# Core–shell, inverse core–shell and Janus droplets: comments in the margin

**The result.** A droplet holds two immiscible liquids, A with volume fraction $\phi$ and B with $1-\phi$, where $0<\phi<1$. Let $R$ be the radius of a sphere with the droplet's total volume. The tensions against the surrounding gas are $\gamma_A$ and $\gamma_B$, and the A–B interface has tension $\gamma_{AB}$; all three are positive constants. Then

$$E_{A\,\rm core}=4\pi R^2\left[\gamma_B+\gamma_{AB}\,\phi^{2/3}\right],\qquad E_{B\,\rm core}=4\pi R^2\left[\gamma_A+\gamma_{AB}(1-\phi)^{2/3}\right],$$

and the A core inside a closed B shell has a lower energy than every shape with exposed A if and only if

$$S\equiv\gamma_A-\gamma_B-\gamma_{AB}\ \ge 0 .$$

**Comment 1, on the radius $R$.** A Janus droplet has A and B both exposed, and its outer surface need not be a sphere. The radius $R$ is therefore defined by the volume, $V=4\pi R^3/3$, which is the same for all competing shapes.

**Comment 2, on "a lower energy than every shape with exposed A".** The energies are compared at fixed volumes of A and B. The energy is the sum of tension times area. The surrounding gas has a fixed pressure $p_0$.

**Comment 3, on comparing the two formulas.** The A core lies below the B core when

$$\gamma_A-\gamma_B>\gamma_{AB}\left[\phi^{2/3}-(1-\phi)^{2/3}\right].$$

The bracket is smaller than 1, so this condition is weaker than $S\ge0$. Winning against the inverse core–shell therefore does not imply winning against Janus shapes. The two derivations below supply that second comparison.

## First derivation: areas and the isoperimetric inequality

**Comment 4, on the two energies.** An A core of volume $\phi V$ has radius $r=R\phi^{1/3}$ and area $4\pi R^2\phi^{2/3}$. The outer surface is B with area $4\pi R^2$. Multiplying by the tensions gives $E_{A\,\rm core}$. Exchanging A with B and $\phi$ with $1-\phi$ gives $E_{B\,\rm core}$.

**Comment 5, on why $S\ge0$ suffices.** Take any arrangement, in one piece or several. Let $X_A$ and $X_B$ be the areas of A and B against the gas, and $X_{AB}$ the area of the interface. Substituting $\gamma_A=S+\gamma_B+\gamma_{AB}$ gives the identity

$$E=\gamma_AX_A+\gamma_BX_B+\gamma_{AB}X_{AB}
=\gamma_B\,(X_A+X_B)+\gamma_{AB}\,(X_A+X_{AB})+S\,X_A .$$

The first bracket is the whole boundary of the combined liquid, which has volume $V$. The second is the whole boundary of A, which has volume $\phi V$. The isoperimetric inequality states that a body of given volume has at least the area of the ball of that volume. Hence

$$X_A+X_B\ge4\pi R^2,\qquad X_A+X_{AB}\ge4\pi R^2\phi^{2/3},$$

and therefore

$$E\ \ge\ E_{A\,\rm core}+S\,X_A .$$

For $S>0$, every shape with exposed A lies above the core–shell by at least $SX_A$.

**Comment 6, on the equality sign.** At $S=0$ a tie would require equality in both area bounds, so the combined liquid would be a ball of radius $R$ and A a ball of radius $r<R$ inside it. Two such spheres share at most one point, which gives $X_A=0$. A shape with $X_A>0$ thus lies strictly above the core–shell even at $S=0$.

**Comment 7, on why $S\ge0$ is necessary.** For $S<0$ it is enough to find one exposed shape with lower energy. Keep the outer surface a sphere of radius $R$ and draw on it a small circle of radius $a$. Let A be bounded by the small outer cap inside this circle and by the larger part of a sphere of radius $s$ through the same circle. The radius $s$ is set by the volume of A.

A cap of base radius $a$ on a sphere of radius $\rho$ has, for small $a$,

$$\text{area}=\pi a^2+\frac{\pi a^4}{4\rho^2}+O(a^6),\qquad
\text{volume}=\frac{\pi a^4}{4\rho}+O(a^6).$$

Start from the ball of radius $r$ and replace its cap by the flatter one of radius $R$. The area of A's boundary changes by

$$\frac{\pi a^4}{4}\left(\frac1{R^2}-\frac1{r^2}\right),$$

and A loses the volume $\frac{\pi a^4}{4}\left(\frac1r-\frac1R\right)$. Growing the sphere to restore this volume adds area $2/r$ per unit volume. The sum of the two changes is

$$\Delta(X_A+X_{AB})=\frac{\pi a^4}{4}\left(\frac1r-\frac1R\right)^2+O(a^6).$$

The outer area $X_A+X_B$ has not changed. With $X_A=\pi a^2+\pi a^4/(4R^2)+O(a^6)$, the identity of Comment 5 gives

$$E-E_{A\,\rm core}=\pi a^2S+\frac{\pi a^4}{4}\left[\frac{S}{R^2}+\gamma_{AB}\left(\frac1r-\frac1R\right)^2\right]+O(a^6).$$

For $S<0$ the first term makes the difference negative at sufficiently small $a$. The closed shell is then not the lowest shape, which completes the proof in both directions.

**Comment 8, on droplets held spherical.** The trial shape has a spherical outer surface, and the lower bound of Comment 5 covers all shapes. The criterion is consequently the same if the outer surface is constrained to be a sphere.

## Second derivation: pressures and forces on the contact line

This route obtains energies from mechanical work and tests a Janus shape by the force on the line where A, B and gas meet. It considers droplets with A and B each in one piece and without gas cavities. A Janus shape is here an axisymmetric doublet: one contact circle joins three disc-like surfaces, each of which crosses the axis.

**Comment 9, on energy from pressure.** Let $P_i=p_i-p_0$ be the excess pressure in liquid $i$ of an equilibrium droplet. Injecting liquid reversibly costs $dE=\sum_iP_i\,dV_i$. A copy scaled by a factor $\lambda$ is also in equilibrium, with pressures $P_i/\lambda$ and volumes $\lambda^3V_i$. Growth from $\lambda=0$ to $\lambda=1$ gives

$$E=\int_0^1\sum_i\frac{P_i}{\lambda}\,3\lambda^2V_i\,d\lambda=\frac32\sum_iP_iV_i .$$

For the A core, Laplace's law gives $P_B=2\gamma_B/R$ and $P_A=2\gamma_B/R+2\gamma_{AB}/r$. Hence

$$E=\frac32\left[\frac{2\gamma_B}{R}V+\frac{2\gamma_{AB}}{R\phi^{1/3}}\,\phi V\right]=4\pi R^2\left[\gamma_B+\gamma_{AB}\phi^{2/3}\right].$$

Exchanging the liquids gives $E_{B\,\rm core}$. Two separate drops have $P_A=2\gamma_A/(R\phi^{1/3})$ and $P_B=2\gamma_B/(R(1-\phi)^{1/3})$, so that

$$E_{\rm sep}=4\pi R^2\left[\gamma_A\phi^{2/3}+\gamma_B(1-\phi)^{2/3}\right].$$

**Comment 10, on the contact line when $S\ge0$.** At the line let $\mathbf t_A,\mathbf t_B,\mathbf t_{AB}$ be unit vectors perpendicular to it, each pointing from the line into its own surface. The force per unit length is

$$\mathbf F=\gamma_A\mathbf t_A+\gamma_B\mathbf t_B+\gamma_{AB}\mathbf t_{AB}.$$

A scalar product of unit vectors is at least $-1$, so

$$\mathbf F\cdot\mathbf t_A=\gamma_A+\gamma_B\,\mathbf t_B\!\cdot\!\mathbf t_A+\gamma_{AB}\,\mathbf t_{AB}\!\cdot\!\mathbf t_A\ \ge\ S .$$

For $S>0$ the line is pulled across the exposed A surface, and no doublet is in equilibrium.

For $S=0$, balance requires $\mathbf t_B=\mathbf t_{AB}=-\mathbf t_A$. Uniform pressure in each liquid gives each surface a constant mean curvature, and an axisymmetric disc of constant mean curvature is a spherical cap. The B surface and the interface would be caps with the same edge and the same tangent there, hence the same cap. They would enclose no B, contrary to $1-\phi>0$. Again no doublet is in equilibrium.

**Comment 11, on what remains when $S\ge0$.** Without a contact line each surface is closed. Its mean curvature is constant, so by Alexandrov's theorem for closed embedded surfaces it is a sphere. The remaining candidates are A inside B, B inside A, and two separate drops. Using $\gamma_A=S+\gamma_B+\gamma_{AB}$, their energies differ by

$$E_{B\,\rm core}-E_{A\,\rm core}=4\pi R^2\left\{S+\gamma_{AB}\left[1+(1-\phi)^{2/3}-\phi^{2/3}\right]\right\}>0,$$

$$E_{\rm sep}-E_{A\,\rm core}=4\pi R^2\left\{S\phi^{2/3}+\gamma_B\left[\phi^{2/3}+(1-\phi)^{2/3}-1\right]\right\}>0 .$$

The last bracket is positive because $x^{2/3}>x$ for $0<x<1$. If a lowest state exists in the class considered, it is an equilibrium state, and it must be the A core.

**Comment 12, on the contact line when $S<0$.** The shell has uniform pressure, so it exerts no net force on a spherical core. The core can be moved without work until it touches the outer surface from inside. Now open a ring of small radius $a$ at the point of contact. The exposed A surface pulls the ring inward, while the B surface and the interface pull it outward. Near the contact point the three surfaces are parallel to leading order, and the net outward force per unit length is

$$\gamma_B+\gamma_{AB}-\gamma_A=-S>0 .$$

The energy change as the ring opens is

$$\int_0^a2\pi a'S\,da'=\pi a^2S<0 .$$

At fixed droplet size, the surfaces near the ring shift by a distance of order $a^2$ over an area of order $a^2$. The associated pressure work is of order $a^4$ and cannot reverse the sign at sufficiently small $a$. The closed shell therefore opens. With Comment 11 this gives the criterion $S\ge0$ a second time.

## A worked model droplet

**Comment 13, on the inputs.** Let A stand for a Ga-rich liquid and B for a Pb-rich liquid, both treated as immiscible model liquids. The assumed tensions are $\gamma_A=$ 0.70 J/m² and $\gamma_B=$ 0.45 J/m². Two assumed interfacial tensions are compared: 0.10 J/m² in case 1 and 0.40 J/m² in case 2. The chosen volume fraction is $\phi=$ 0.4. The numbers below belong to this model.

The criterion gives $S=$ 0.150 J/m² in case 1 and $S=$ −0.150 J/m² in case 2. Case 1 closes the B shell; case 2 opens it.

**Comment 14, on finding the doublet in case 2.** Let $\alpha$, $\beta$ and $\delta$ be the angles that the A surface, the B surface and the interface make with the plane of the contact circle. Count $\delta$ positive when the interface bulges into B. The condition $\mathbf F=0$ reads

$$\gamma_A\sin\alpha=\gamma_B\sin\beta+\gamma_{AB}\sin\delta,\qquad
\gamma_A\cos\alpha+\gamma_B\cos\beta+\gamma_{AB}\cos\delta=0 .$$

It fixes the wedge angles $\theta_A=\alpha+\delta$ inside A and $\theta_B=\beta-\delta$ inside B:

$$\cos\theta_A=\frac{\gamma_B^2-\gamma_A^2-\gamma_{AB}^2}{2\gamma_A\gamma_{AB}},\qquad
\cos\theta_B=\frac{\gamma_A^2-\gamma_B^2-\gamma_{AB}^2}{2\gamma_B\gamma_{AB}} .$$

Here they are 143° and 69.3°.

A cap with edge angle $x$ and base radius $a$ has height $at$, where $t=\tan(x/2)$. Its area is $\pi a^2(1+t^2)$ and its volume is $\frac{\pi a^3}{6}w(x)$, with $w(x)=t(3+t^2)$. Liquid A fills the caps $\alpha$ and $\delta$, and the total volume is that of the caps $\alpha$ and $\beta$. The volume fraction therefore requires

$$(1-\phi)\,w(\theta_A-\delta)+w(\delta)-\phi\,w(\theta_B+\delta)=0 .$$

A root is $\delta=$ 50.3°. The total volume then gives $a/R=2\,[w(\alpha)+w(\beta)]^{-1/3}=$ 0.820. With $t_x=\tan(x/2)$ the energy is

$$\frac{E_{\rm Janus}}{4\pi R^2}=\frac{\gamma_A(1+t_\alpha^2)+\gamma_B(1+t_\beta^2)+\gamma_{AB}(1+t_\delta^2)}{[w(\alpha)+w(\beta)]^{2/3}} .$$

**Comment 15, on the comparison.** The table lists $E/(4\pi R^2)$ in J/m².

| Shape | Case 1 | Case 2 |
|---|---|---|
| A core, B shell | 0.504 | 0.667 |
| B core, A shell | 0.771 | 0.985 |
| Two separate drops | 0.700 | 0.700 |
| Equilibrium Janus doublet | none | 0.628 |

In both cases the A core beats the inverse core–shell. In case 2 it nevertheless loses to the doublet, whose energy is lower by 5.93 percent. This is the distinction made in Comment 3.

**Comment 16, on the role of size and composition.** All the energies $E$ scale with $R^2$, so their order does not depend on $R$. The sign of $S$ contains neither $R$ nor $\phi$. Composition changes the energies and the geometry of the doublet, while the threshold for opening the shell stays at $S=0$.

The scaled energy $E/(4\pi R^2)$ of the four shapes is plotted against $\phi$ for the tensions of case 2, $\gamma_A=$ 0.70 J/m², $\gamma_B=$ 0.45 J/m² and $\gamma_{AB}=$ 0.40 J/m². The two core–shell curves cross at an A-rich composition, so their order depends on $\phi$. The Janus doublet lies below the other three shapes at every composition shown.

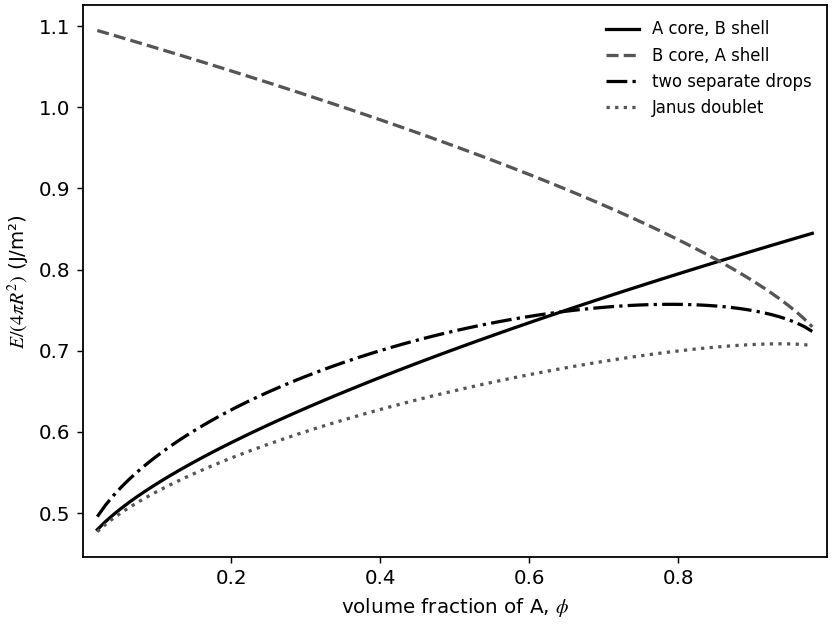

## What each route assumes

**Shared premises.** Both routes take incompressible, immiscible liquids with fixed volumes and constant, isotropic tensions. Gravity, a separate energy of the contact line and any interaction across a thin shell are left out of the energy.

**The area route.** It assumes that the areas and volumes are defined and uses the isoperimetric inequality. It needs neither axial symmetry nor connected liquids, and it does not presuppose that a lowest shape exists: the lower bound itself identifies the A core as lowest for $S\ge0$. Its converse uses one explicit trial shape.

**The force route.** It assumes mechanical equilibrium, Laplace's law, smooth surfaces meeting at a line, and reversible growth through scaled equilibrium states. Its proof for $S\ge0$ also assumes that a lowest state exists among the connected, cavity-free droplets described above. In return it gives the direction in which an unbalanced contact line is pulled and the angles of an equilibrium doublet.